\section*{Coordinate rescaling for wires in an anisotropic dielectric}

\textbf{Problem.} Long parallel wires lie above a grounded plane in a uniform dielectric whose relative permittivity is $k_x$ horizontally and $k_z$ vertically. (a) Reduce the calculation of their capacitances to one in an isotropic medium. (b) Check the reduction on parallel plates and bound the capacitance of a single wire. (c) Find the capacitance of a thin strip. (d) Evaluate it for a wide Al line in a model of a chain-oriented aromatic polymer.

\subsection*{Premises and conventions}

SI units are used. The coordinate $y$ runs along the wires, $x$ across them, and $z$ is the height above the plane. Charges, energies and capacitances are taken per unit length along $y$.

\begin{enumerate}
\item The wires $i=1,\dots,N$ are infinitely long. Their cross-sections are bounded, independent of $y$, and have piecewise smooth outlines. They touch neither one another nor the plane $z=0$. Wire $i$ is an equipotential at $V_i$, and the plane is at zero potential.
\item The dielectric fills the rest of the half-space $z>0$. It is linear, uniform and free of space charge. Its principal axes are $x$, $y$ and $z$, and $k_x$ and $k_z$ are positive constants.
\item The field is static and has finite energy per unit length. At a large distance $r$ from the wires the potential $\phi(x,z)$ falls at least as fast as $1/r$, and its gradient at least as fast as $1/r^2$.
\end{enumerate}

The capacitance coefficients $C_{ij}$ are defined by $Q_i=\sum_j C_{ij}V_j$, where $Q_i$ is the free charge on wire $i$.

\subsection*{(a) The rescaling}

\textbf{Step 1: the field equation.} The potential does not depend on $y$, so the field has no $y$ component and the permittivity along the wires drops out. By premise 2 the displacement is
\begin{equation}
D_x=-\varepsilon_0k_x\frac{\partial\phi}{\partial x},\qquad
D_z=-\varepsilon_0k_z\frac{\partial\phi}{\partial z}.
\label{eq:D}
\end{equation}
Gauss's law without space charge, $\nabla\cdot\mathbf D=0$, gives
\begin{equation}
k_x\frac{\partial^2\phi}{\partial x^2}+k_z\frac{\partial^2\phi}{\partial z^2}=0 .
\label{eq:field}
\end{equation}

The conductor potentials determine the solution uniquely. To see this, let $u$ be the difference of two solutions, multiply its field equation by $u$ and integrate by parts over the dielectric. The boundary term vanishes on the conductors, where $u=0$, and on a large arc, by premise 3. Hence $\int[k_x(\partial_xu)^2+k_z(\partial_zu)^2]\,dx\,dz=0$. Both terms are non-negative, so $u$ is constant, and its boundary value makes it zero.

\textbf{Step 2: stretching the heights.} For a constant $s>0$ put
\begin{equation}
\tilde z=sz,\qquad \phi(x,z)=\psi(x,\tilde z).
\label{eq:map}
\end{equation}
The chain rule gives $\partial_x\phi=\partial_x\psi$ and $\partial_z\phi=s\,\partial_{\tilde z}\psi$, so that \eqref{eq:field} becomes
\begin{equation}
k_x\frac{\partial^2\psi}{\partial x^2}+k_zs^2\frac{\partial^2\psi}{\partial\tilde z^2}=0 .
\end{equation}
This is Laplace's equation when the two coefficients are equal, that is, for
\begin{equation}
s=\sqrt{k_x/k_z}.
\label{eq:s}
\end{equation}

\textbf{Step 3: the boundary conditions.} The map \eqref{eq:map} is one-to-one and carries the value of the potential with each point. Thus $\psi=V_i$ on the stretched outline of wire $i$, and $\psi=0$ on the plane, which stays in place. Distances change by factors between $1$ and $s$, so the conditions of premise 3 carry over. By uniqueness, $\psi$ is the potential of the stretched conductors in an isotropic medium at the same voltages. The permittivity of that medium cancels from Laplace's equation and has to be found from the charges.

\textbf{Step 4: the charges.} Take a contour $\Gamma_i$ in the dielectric that encloses wire $i$ and no other conductor. Traverse it anticlockwise, with $x$ to the right and $z$ upward. Its outward normal satisfies $\mathbf n\,dl=(dz,-dx)$, and Gauss's law with \eqref{eq:D} gives
\begin{equation}
Q_i=\oint_{\Gamma_i}(D_x\,dz-D_z\,dx)
=-\varepsilon_0\oint_{\Gamma_i}\left(k_x\,\partial_x\phi\,dz-k_z\,\partial_z\phi\,dx\right).
\end{equation}
Substitute $dz=d\tilde z/s$ and $\partial_z\phi=s\,\partial_{\tilde z}\psi$. The stretched contour $\tilde\Gamma_i$ keeps its orientation because $s>0$, and
\begin{equation}
Q_i=-\varepsilon_0\oint_{\tilde\Gamma_i}\left(\frac{k_x}{s}\,\partial_x\psi\,d\tilde z-sk_z\,\partial_{\tilde z}\psi\,dx\right).
\label{eq:Q}
\end{equation}
With \eqref{eq:s} the two coefficients coincide:
\begin{equation}
\frac{k_x}{s}=sk_z=\sqrt{k_xk_z}\equiv\kappa .
\label{eq:kappa}
\end{equation}
Equation \eqref{eq:Q} is therefore Gauss's law for the stretched wire in an isotropic medium of relative permittivity $\kappa$.

\textbf{Step 5: the result.} The two systems carry equal charges for every choice of voltages, so their capacitance coefficients are equal. If $G$ denotes the cross-section and $\tilde G$ its stretched image,
\begin{equation}
\boxed{\;C_{ij}(G;\,k_x,k_z)=C_{ij}(\tilde G;\,\kappa,\kappa),\qquad
\kappa=\sqrt{k_xk_z},\qquad \tilde z=z\sqrt{k_x/k_z}\;}
\label{eq:result}
\end{equation}
under premises 1 to 3. Every vertical dimension is multiplied by $s$, the thicknesses of the wires as well as the gaps beneath them. Widths and horizontal spacings are unchanged.

\subsection*{(b) Checks and bounds}

\textbf{Parallel plates.} Between unbounded horizontal plates a distance $h$ apart the field is uniform and vertical. By \eqref{eq:D}, a portion of width $w$ has capacitance $\varepsilon_0k_zw/h$. Between vertical plates a distance $g$ apart, a portion of height $d$ has capacitance $\varepsilon_0k_xd/g$. The rescaled systems give
\begin{equation}
\varepsilon_0\kappa\,\frac{w}{sh}=\varepsilon_0k_z\frac{w}{h},\qquad
\varepsilon_0\kappa\,\frac{sd}{g}=\varepsilon_0k_x\frac{d}{g},
\label{eq:plates}
\end{equation}
in agreement with both.

\textbf{Energy.} With $dx\,dz=dx\,d\tilde z/s$ and \eqref{eq:kappa}, the stored energy is
\begin{equation}
U=\frac{\varepsilon_0}{2}\int\left[k_x(\partial_x\phi)^2+k_z(\partial_z\phi)^2\right]dx\,dz
=\frac{\varepsilon_0\kappa}{2}\int\left[(\partial_x\psi)^2+(\partial_{\tilde z}\psi)^2\right]dx\,d\tilde z .
\label{eq:U}
\end{equation}
It is the same in both systems, as $U=\frac12\sum_{ij}C_{ij}V_iV_j$ and \eqref{eq:result} require.

\textbf{Bounds.} For a single wire at potential $V$, Dirichlet's principle states that $U=\frac12CV^2$ is the minimum of the first expression in \eqref{eq:U} over functions with the prescribed boundary values. If $k_x\ge k_z$, the integrand of each trial function lies between $k_z|\nabla\phi|^2$ and $k_x|\nabla\phi|^2$. The minima are ordered in the same way, so
\begin{equation}
k_zC_{\mathrm{vac}}\le C\le k_xC_{\mathrm{vac}},
\label{eq:bounds}
\end{equation}
where $C_{\mathrm{vac}}$ is the vacuum capacitance of the unstretched wire.

\subsection*{(c) A thin strip over the plane}

Take a strip of zero thickness occupying $|x|\le w/2$ at height $h$. Its image has the same width and lies at height $\tilde h=sh$. We solve this isotropic problem by conformal mapping, which preserves Laplace's equation, potentials and fluxes.

\textbf{Step 6: the polygon.} By symmetry no flux crosses the axis $x=0$, so it suffices to treat the half $x<0$. In the plane of $\zeta=x+i\tilde z$ this half is a polygon with one vertex at infinity. Its finite vertices are the origin, the midpoint of the lower face of the strip, the edge of the strip, and the midpoint of the upper face. Their interior angles are $\pi/2$, $\pi/2$, $2\pi$ and $\pi/2$.

Assign to them the points $t=0,a,b,1$ on the real axis of an upper half-plane, with $0<a<b<1$ and with infinity mapped to infinity. The Schwarz--Christoffel formula gives
\begin{equation}
\frac{d\zeta}{dt}=\frac{iM\,(b-t)}{\sqrt{t(a-t)(1-t)}},\qquad M>0,
\end{equation}
with the root positive for $0<t<a$ and continued through the upper half-plane.

Write $m=1-a$ and $P=|t(a-t)(1-t)|$. For a parameter $\mu$, define $\Delta_\mu=\sqrt{1-\mu\sin^2\theta}$ and the complete elliptic integrals
\begin{equation}
K_\mu=\int_0^{\pi/2}\frac{d\theta}{\Delta_\mu},\qquad
E_\mu=\int_0^{\pi/2}\Delta_\mu\,d\theta .
\end{equation}
On $0<t<a$ the substitution $t=a\sin^2\theta$ gives $|dt|/\sqrt P=2\,d\theta/\Delta_a$. On $a<t<1$ the substitution $t=1-m\sin^2\theta$ gives $|dt|/\sqrt P=2\,d\theta/\Delta_m$.

\textbf{Step 7: the constants.} The two faces of the strip have equal lengths and are traversed in opposite directions. Hence
\begin{equation}
\int_a^1\frac{b-t}{\sqrt P}\,dt=2(bK_m-E_m)=0,\qquad b=\frac{E_m}{K_m}.
\end{equation}
The interval $0<t<a$ maps onto the gap beneath the strip. There $b-t=(b-1)+\Delta_a^2$, so
\begin{equation}
\tilde h=M\int_0^a\frac{b-t}{\sqrt P}\,dt=2M\left[(b-1)K_a+E_a\right]=\frac{\pi M}{K_m}.
\label{eq:height}
\end{equation}
The last equality uses Legendre's relation $E_mK_a+E_aK_m-K_mK_a=\pi/2$, valid for $a+m=1$. The interval $b<t<1$ maps onto half the upper face, so
\begin{equation}
\frac w2=M\int_b^1\frac{t-b}{\sqrt P}\,dt
=2M\int_0^{\theta_b}\left(\Delta_m-\frac{b}{\Delta_m}\right)d\theta,\qquad
\sin^2\theta_b=\frac{1-b}{m}.
\label{eq:width}
\end{equation}
Dividing \eqref{eq:width} by \eqref{eq:height} eliminates $M$ and leaves one equation for $a$ in terms of the aspect ratio $\eta=w/\tilde h$:
\begin{equation}
\eta=\frac4\pi\left[K_m\int_0^{\theta_b}\Delta_m\,d\theta-E_m\int_0^{\theta_b}\frac{d\theta}{\Delta_m}\right].
\label{eq:eta}
\end{equation}

\textbf{Step 8: the capacitance.} A second map, $d\Omega/dt=[t(a-t)(1-t)]^{-1/2}$, sends the same half-plane onto a rectangle. The strip, $a<t<1$, becomes a side of length $2K_m$, and the grounded plane, $t<0$, becomes the opposite side. The two parts of the symmetry axis become the other sides, of length $2K_a$, and no flux crosses them. The field in the rectangle is therefore uniform, and its capacitance is $\varepsilon_0\kappa K_m/K_a$. Adding the two halves and applying \eqref{eq:result} gives the capacitance of the original strip:
\begin{equation}
C=\varepsilon_0\sqrt{k_xk_z}\;F\!\left(\frac wh\sqrt{\frac{k_z}{k_x}}\right),\qquad
F(\eta)=\frac{2K_m}{K_a},
\label{eq:strip}
\end{equation}
with $a=1-m$ fixed by \eqref{eq:eta}.

\subsection*{(d) Numerical illustration}

An Al line of width $w=2000$ nm lies at $h=400$ nm above the plane. It is modelled as an equipotential strip of zero thickness, so no material constant of Al enters. The polymer is a model medium that fills the half-space, with its chains parallel to the plane and with assumed permittivities $k_x=3.6$ and $k_z=2.5$. The results below belong to this model.

Equations \eqref{eq:s} and \eqref{eq:kappa} give $s=1.20$ and $\kappa=3$. The equivalent line lies at $\tilde h=480$ nm, and its aspect ratio is $\eta=4.167$. Solving \eqref{eq:eta} numerically gives $\ln(1/a)=7.771$, whence $K_m=5.272$, $K_a=1.571$ and $F=6.712$. By \eqref{eq:strip},
\begin{equation}
\boxed{\;C=178.3\ \mathrm{pF/m}\;}
\end{equation}
The parallel-plate term \eqref{eq:plates}, which does not contain $k_x$, accounts for 110.7 pF/m. The remaining 67.6 pF/m is the fringe capacitance.

For the unstretched ratio $w/h=5$ the same equations give $F=7.631$ and $C_{\mathrm{vac}}=\varepsilon_0F=67.57$ pF/m. The bounds \eqref{eq:bounds} are then 168.9 pF/m and 243.3 pF/m, and $C$ lies between them. Treating the polymer as isotropic with $k_z$ underestimates $C$ by 5.3\,\%. Using $\kappa$ without stretching the height overestimates it by 14\,\%. The effective permittivity of this line is $C/C_{\mathrm{vac}}=2.64$, which lies between $k_z$ and $\kappa$ and is closer to $k_z$.

Stretching the height, as \eqref{eq:strip} requires, matters at other widths too: the figure shows the relative errors of the two unstretched estimates $\kappa C_{\mathrm{vac}}$ and $k_zC_{\mathrm{vac}}$ against $w$, for $h=400$ nm, $k_x=3.6$ and $k_z=2.5$. The estimate with $\kappa$ is too high throughout and improves as the strip narrows. The estimate with $k_z$ is too low, as \eqref{eq:bounds} demands, and improves as the strip widens and the parallel-plate term takes over.

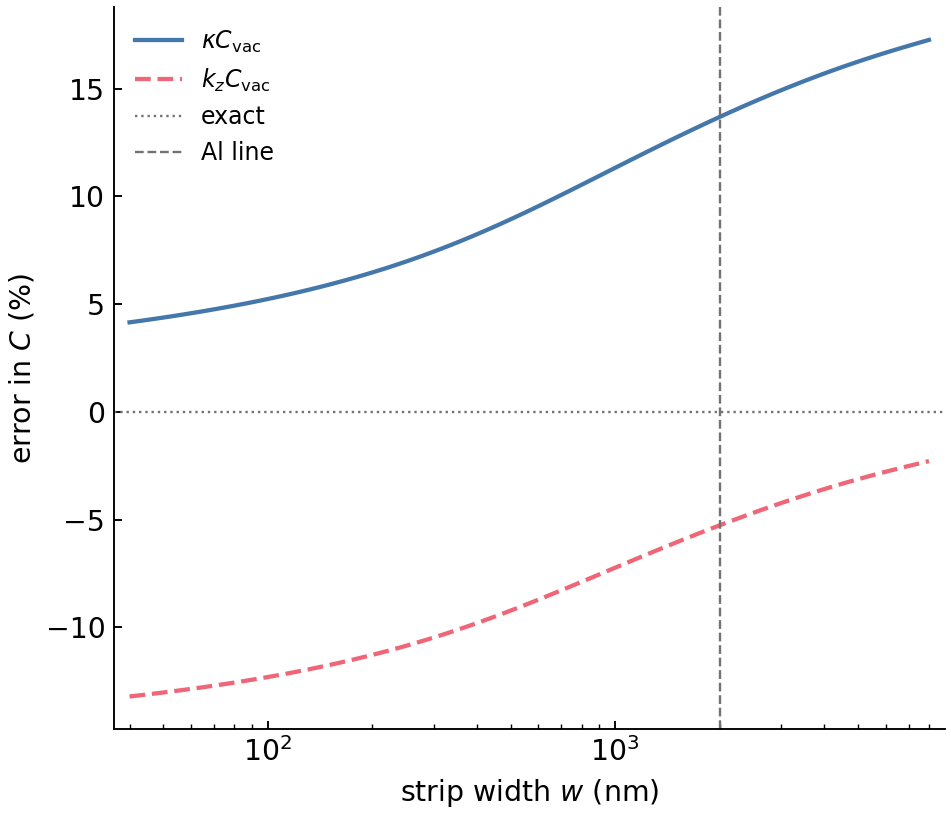

